# The antisymmetrized geminal power as a consistent RPA vacuum

**Lecturer:** Take real coefficients $\eta_p$, one for each orthonormal spatial orbital $p$, and write

$$P_p^\dagger=a^\dagger_{p\uparrow}a^\dagger_{p\downarrow},\qquad \Gamma^\dagger=\sum_p\eta_pP_p^\dagger,\qquad |N\rangle=\frac{1}{N!}(\Gamma^\dagger)^N|0\rangle .$$

The state $|N\rangle$ is an antisymmetrized geminal power (AGP) with $N\ge1$ pairs. I leave it unnormalized, and $\langle O\rangle$ means $\langle N|O|N\rangle$. With $E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}$, define for $p\neq q$

$$K_{pq}=\eta_pE_{pq}-\eta_qE_{qp},\qquad K^\dagger_{pq}=\eta_pE_{qp}-\eta_qE_{pq}.$$

The claim has three parts:

1. $K_{pq}|N\rangle=0$.
2. $K^\dagger_{pq}|N\rangle$ is an excited configuration, or zero under conditions we will find.
3. When the AGP becomes a Hartree-Fock determinant, the surviving $K^\dagger_{pq}$ are particle-hole operators.

**Student:** $E_{pq}$ moves an electron from $q$ to $p$, and both orbitals are partly occupied. Why should anything vanish?

**Lecturer:** Because $E_{pq}$ and $E_{qp}$ produce the same broken pair, with different weights. Here are two proofs.

## Route 1: commutators

**Lecturer:** From $[E_{pq},a^\dagger_{r\sigma}]=\delta_{qr}a^\dagger_{p\sigma}$,

$$[E_{pq},\Gamma^\dagger]=\eta_q\left(a^\dagger_{p\uparrow}a^\dagger_{q\downarrow}+a^\dagger_{q\uparrow}a^\dagger_{p\downarrow}\right)\equiv\eta_qS^\dagger_{pq}.$$

The operator $S^\dagger_{pq}$ is symmetric in its indices, so $[E_{qp},\Gamma^\dagger]=\eta_pS^\dagger_{pq}$. Therefore

$$[K_{pq},\Gamma^\dagger]=\eta_p\eta_qS^\dagger_{pq}-\eta_q\eta_pS^\dagger_{pq}=0 .$$

Move $K_{pq}$ through all $N$ factors of $\Gamma^\dagger$. It reaches the vacuum, which it annihilates, so $K_{pq}|N\rangle=0$.

**Student:** Zero is a killer too. How do you know that the adjoint does anything?

**Lecturer:** Compute its norm. Since $K_{pq}|N\rangle=0$,

$$\langle K_{pq}K^\dagger_{pq}\rangle=\langle[K_{pq},K^\dagger_{pq}]\rangle=(\eta_p^2-\eta_q^2)\langle n_p-n_q\rangle,$$

where $n_p=E_{pp}$ and I used $[E_{pq},E_{qp}]=n_p-n_q$.

Now expand $|N\rangle$. Each set of $N$ distinct orbitals appears once, with the product of its $\eta$ as amplitude. Sets containing both $p$ and $q$, or neither, cancel in $\langle n_p-n_q\rangle$. The rest give

$$\langle n_p-n_q\rangle=2(\eta_p^2-\eta_q^2)Z_{pq},$$

where $Z_{pq}$ sums the products of $\eta_r^2$ over all sets of $N-1$ orbitals that avoid $p$ and $q$. For $N=1$ the empty set gives $Z_{pq}=1$. Thus

$$\langle K_{pq}K^\dagger_{pq}\rangle=2(\eta_p^2-\eta_q^2)^2Z_{pq}.$$

The adjoint excites if $\eta_p^2\neq\eta_q^2$ and at least $N-1$ other orbitals have nonzero coefficients. Otherwise it gives zero.

**Student:** And Hartree-Fock?

**Lecturer:** Set $\eta_i=1$ for $N$ occupied orbitals and $\eta_a=0$ for the virtual ones. Then $|N\rangle=\prod_iP_i^\dagger|0\rangle$, a closed-shell determinant. The three kinds of orbital pair give:

- occupied-virtual: $K^\dagger_{ia}=E_{ai}$, a particle-hole excitation;
- occupied-occupied: norm zero, because $\eta_i^2=\eta_j^2$;
- virtual-virtual: $K_{ab}=0$.

## Route 2: a symmetry of the geminal matrix

**Student:** You guessed $K_{pq}$ and checked it. Can the operator be found without guessing?

**Lecturer:** Yes, by asking which orbital transformations leave the geminal unchanged. Let $\eta$ now also denote the diagonal matrix of coefficients. For a real matrix $k$, put

$$W(\theta)=\exp\Big(\theta\sum_{rs}k_{rs}E_{rs}\Big),\qquad T=e^{\theta k}.$$

Creation operators transform linearly, $Wa^\dagger_{s\sigma}W^{-1}=\sum_ra^\dagger_{r\sigma}T_{rs}$, and $W|0\rangle=|0\rangle$. Hence

$$W\Gamma^\dagger W^{-1}=\sum_{rs}a^\dagger_{r\uparrow}(T\eta T^{\mathsf T})_{rs}a^\dagger_{s\downarrow}.$$

So $W|N\rangle$ is the geminal power built from $T\eta T^{\mathsf T}$. We want $T\eta T^{\mathsf T}=\eta$ for every $\theta$. Differentiating at $\theta=0$ gives the condition

$$k\eta+\eta k^{\mathsf T}=0 .$$

**Student:** That is a condition at one point. Does it hold the matrix fixed for finite $\theta$?

**Lecturer:** It does. The condition says $k\eta=\eta(-k^{\mathsf T})$. Repeating it gives $k^n\eta=\eta(-k^{\mathsf T})^n$, and summing the exponential series gives $T\eta=\eta e^{-\theta k^{\mathsf T}}$. Multiplication by $T^{\mathsf T}=e^{\theta k^{\mathsf T}}$ from the right yields $T\eta T^{\mathsf T}=\eta$.

Now let $k$ have entries $k_{pq}$ and $k_{qp}$ alone. The condition becomes $k_{pq}\eta_q+k_{qp}\eta_p=0$. It is solved by $k_{pq}=\eta_p$ and $k_{qp}=-\eta_q$, and the generator is then $K_{pq}$. Since $e^{\theta K_{pq}}|N\rangle=|N\rangle$ for every $\theta$, the derivative at $\theta=0$ gives $K_{pq}|N\rangle=0$.

**Student:** What does the adjoint do in this picture?

**Lecturer:** Its generator matrix is $k^{\mathsf T}$. The geminal matrix then changes at the rate $k^{\mathsf T}\eta+\eta k$, whose diagonal is zero and whose $pq$ and $qp$ entries both equal $\eta_p^2-\eta_q^2$. Pair creators commute, so differentiating the $N$th power gives

$$K^\dagger_{pq}|N\rangle=(\eta_p^2-\eta_q^2)\,S^\dagger_{pq}|N-1\rangle .$$

In this state $p$ and $q$ are singly occupied and every other orbital is empty or doubly occupied. States from different orbital pairs are therefore orthogonal.

For the determinant with $\eta_i=1$ and $\eta_a=0$, the prefactor is 1 for an occupied-virtual pair and 0 for the others. In the first case $k$ has the single entry $k_{ia}=1$, so the adjoint is $E_{ai}$. This is the particle-hole manifold again.

## What each route assumes

**Student:** Then what went into each proof?

**Lecturer:** Both use a geminal of singlet pairs, diagonal in an orthonormal orbital basis, and real coefficients.

- **Route 1** takes the fermion commutation rules and a proposed operator. Its norm calculation adds the expansion over sets of orbitals.
- **Route 2** takes a finite orbital basis, the linear transformation of creation operators under $W$, and differentiability in $\theta$. The operator comes out as a solution.

Neither route uses a Hamiltonian, so neither requires the AGP to be an eigenstate.

## From killers to a consistent RPA

**Student:** RPA operators also contain de-excitations. Does your vacuum survive those?

**Lecturer:** That requires one more premise. Label orbital pairs $p<q$ by $m$, keep those whose adjoint gives a nonzero state, and write with real amplitudes

$$Q^\dagger=\sum_m\left(X_mK_m^\dagger-Y_mK_m\right).$$

Then $Q|N\rangle=-\sum_mY_mK_m^\dagger|N\rangle$. By orthogonality this vanishes if and only if every $Y_m=0$. The block that couples $X$ to $Y$ is

$$B_{mn}=\langle[K_m,[H,K_n]]\rangle=-\langle K_mK_nH\rangle,$$

because the other three terms have a killer acting on $|N\rangle$. If $H|N\rangle=\mathcal E|N\rangle$, then $B_{mn}=-\mathcal E\langle K_mK_n\rangle=0$. The equations decouple, and $Y=0$ is a solution with

$$\sum_n\langle K_m(H-\mathcal E)K_n^\dagger\rangle X_n=\omega\sum_n\langle K_mK_n^\dagger\rangle X_n .$$

The vacuum used to build these equations is then the vacuum annihilated by their solutions $Q$.

## H₂ in a minimal basis

**Student:** Show me a case where that premise holds.

**Lecturer:** Take a model of H₂ with two orthonormal site orbitals $a,b$, hopping element $-t$, on-site repulsion $U$ and intersite repulsion $V$, where $t>0$ and $U>V$. Other two-electron integrals are set to zero, and the site energy is the zero of energy. Let $g,u=(a\pm b)/\sqrt2$ and

$$\bar U=\frac{U+V}{2},\qquad D=\frac{U-V}{2},\qquad R=\sqrt{4t^2+D^2}.$$

In the basis $P_g^\dagger|0\rangle$, $P_u^\dagger|0\rangle$ the Hamiltonian is

$$\begin{pmatrix}\bar U-2t&D\\D&\bar U+2t\end{pmatrix}.$$

Its lower eigenvalue is $\bar U-R$. With $\eta_g=1$ and $\eta_u=x$, the eigenvector has $x=(2t-R)/D$. Since $2t<R<2t+D$, we have $-1<x<0$. One geminal thus represents the ground state of this model, and the premise holds.

**Student:** What if I had used a different $x$?

**Lecturer:** Then the coupling need not vanish. Acting twice with the adjoint gives $(K_{gu}^\dagger)^2|1\rangle=2(1-x^2)(P_u^\dagger-xP_g^\dagger)|0\rangle$. Its overlap with $H|1\rangle$ yields

$$B=-2(1-x^2)\left[D(1-x^2)+4tx\right].$$

At the determinant, $x=0$, this is $-2D\neq0$. The bracket vanishes at $x=(2t-R)/D$, so the ground-state geminal removes the coupling.

This removal of the coupling is visible when $B$ is plotted against $x$, here for the assumed values $t=$ 10 eV, $U=$ 24 eV and $V=$ 14 eV. From −10 eV at the determinant, $x=0$, the curve rises through zero at the ground-state value $x=$ −0.123. It returns to zero at $x=-1$, but there the adjoint itself gives zero.

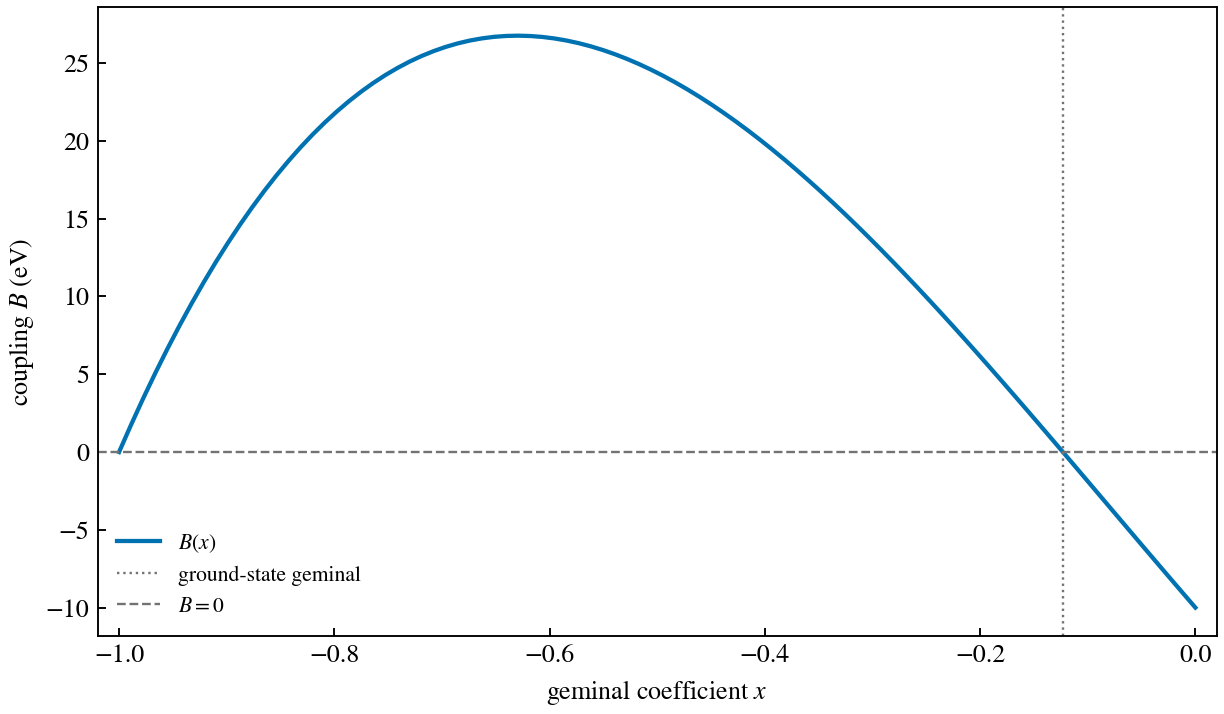

**Student:** And the excitation energy?

**Lecturer:** The adjoint gives $K_{gu}^\dagger|1\rangle=(1-x^2)S_{gu}^\dagger|0\rangle$, and

$$S_{gu}^\dagger|0\rangle=\left(a^\dagger_\uparrow a^\dagger_\downarrow-b^\dagger_\uparrow b^\dagger_\downarrow\right)|0\rangle .$$

The hopping terms cancel on this state, so its energy is $U$. The singlet excitation energy is

$$\omega_S=U-(\bar U-R)=R+D .$$

**Student:** That leaves out the triplet.

**Lecturer:** $K_{gu}$ is spin-free. Replace $E_{pq}$ by $T_{pq}=a^\dagger_{p\uparrow}a_{q\uparrow}-a^\dagger_{p\downarrow}a_{q\downarrow}$. Now $[T_{pq},\Gamma^\dagger]=\eta_q(a^\dagger_{p\uparrow}a^\dagger_{q\downarrow}-a^\dagger_{q\uparrow}a^\dagger_{p\downarrow})$, which changes sign when $p$ and $q$ are exchanged inside the bracket. The killer therefore has a plus sign: $\eta_pT_{pq}+\eta_qT_{qp}$. Its adjoint creates the triplet with one electron on each site, of energy $V$, so

$$\omega_T=V-(\bar U-R)=R-D .$$

For numbers, take two assumed parameter sets, one with strong hopping and one with weak hopping. All energies are in eV.

| Set | $t$ | $U$ | $V$ | $x$ | $\omega_T$ | $\omega_S$ |
|---|---:|---:|---:|---:|---:|---:|
| Strong hopping | 10 | 24 | 14 | −0.123 | 15.6 | 25.6 |
| Weak hopping | 1 | 24 | 6 | −0.802 | 0.220 | 18.2 |

**Student:** Does the small triplet energy in the second row follow from the formula?

**Lecturer:** Yes. For fixed $D>0$, $R\to D$ as $t\to0$. Hence $\omega_T\to0$ and $\omega_S\to2D$.

**Student:** The matrix has an upper eigenvalue, $\bar U+R$. Which adjoint reaches it?

**Lecturer:** Neither of these two. That state is even under exchange of the sites, while both adjoints turn the even ground state into an odd one. The manifold contains the singlet and triplet $g\to u$ excitations; the second even singlet, at $2R$ above the ground state, lies outside it.